# When does the square-root estimate work for a two-layer oxide scale?

A hot metal often grows two oxides, one on top of the other. If each alone thickens as $x_i^2=2k_it$, a quick estimate of the outer-to-inner thickness ratio is $\sqrt{k_2/k_1}$. But the oxides also convert into each other where they meet. The figure divides the steady ratio from a flux-balance model (dense, flat layers, local equilibrium at every interface) by this estimate. Here $\nu_i$ is the number of oxygen atoms per metal atom, $V_i$ the oxide volume per mole of metal, and $\rho$ the outer-to-inner ratio of metal content. The black diamond is a model example.

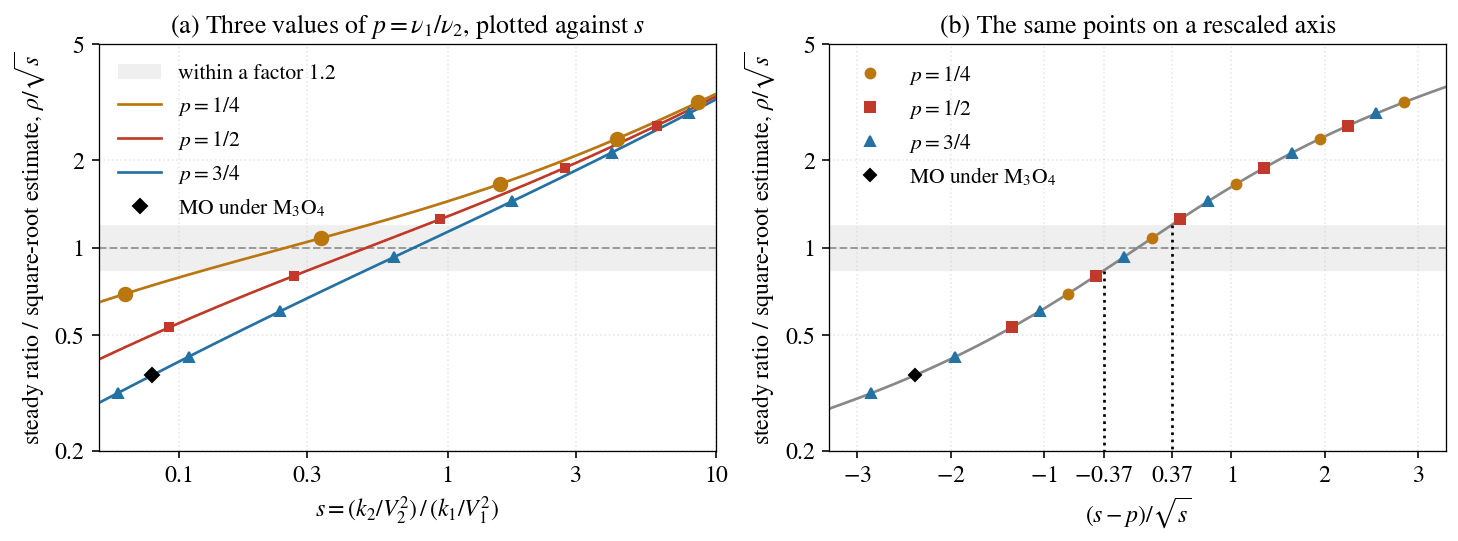

**Question.** MO grows under M$_2$O$_3$, so $p=2/3$, a value not drawn in panel (a). Over which full range of $s$ is the estimate good to within a factor 1.2?

- **A.** 0.30 to 1.04
- **B.** 0.56 to 0.80
- **C.** 0.43 to 1.04
- **D.** 0.83 to 1.20

**Answer: C.** In panel (b) the points for all three $p$ fall on one curve, because $y=\rho/\sqrt s$ obeys $y-1/y=(s-p)/\sqrt s$. The dotted lines therefore serve any $p$. Read the position $u$ of the right-hand one and solve $s-p=\pm u\sqrt s$:

$$\sqrt s=\frac{\pm u+\sqrt{u^2+4p}}{2}.$$

With $p=2/3$, the two signs give the limits in C.

**Why the others fail**

- **A** applies the dotted limits to $s-p$ without dividing by $\sqrt s$. The upper end hardly changes, since $\sqrt s\approx1$ there, but $s=0.30$ belongs at $-0.67$ in panel (b), where the curve is below the band.
- **B** allows $s$ itself a factor 1.2 either side of $p$. Everything in it is safe, but it is too narrow: $s=1$ sits at $0.33$, still between the dotted lines.
- **D** centres the range on $s=1$. The estimate is exact at $s=p$, so D leaves out good values such as $0.5$ and admits $1.20$, which lies at $0.49$, beyond the right-hand line.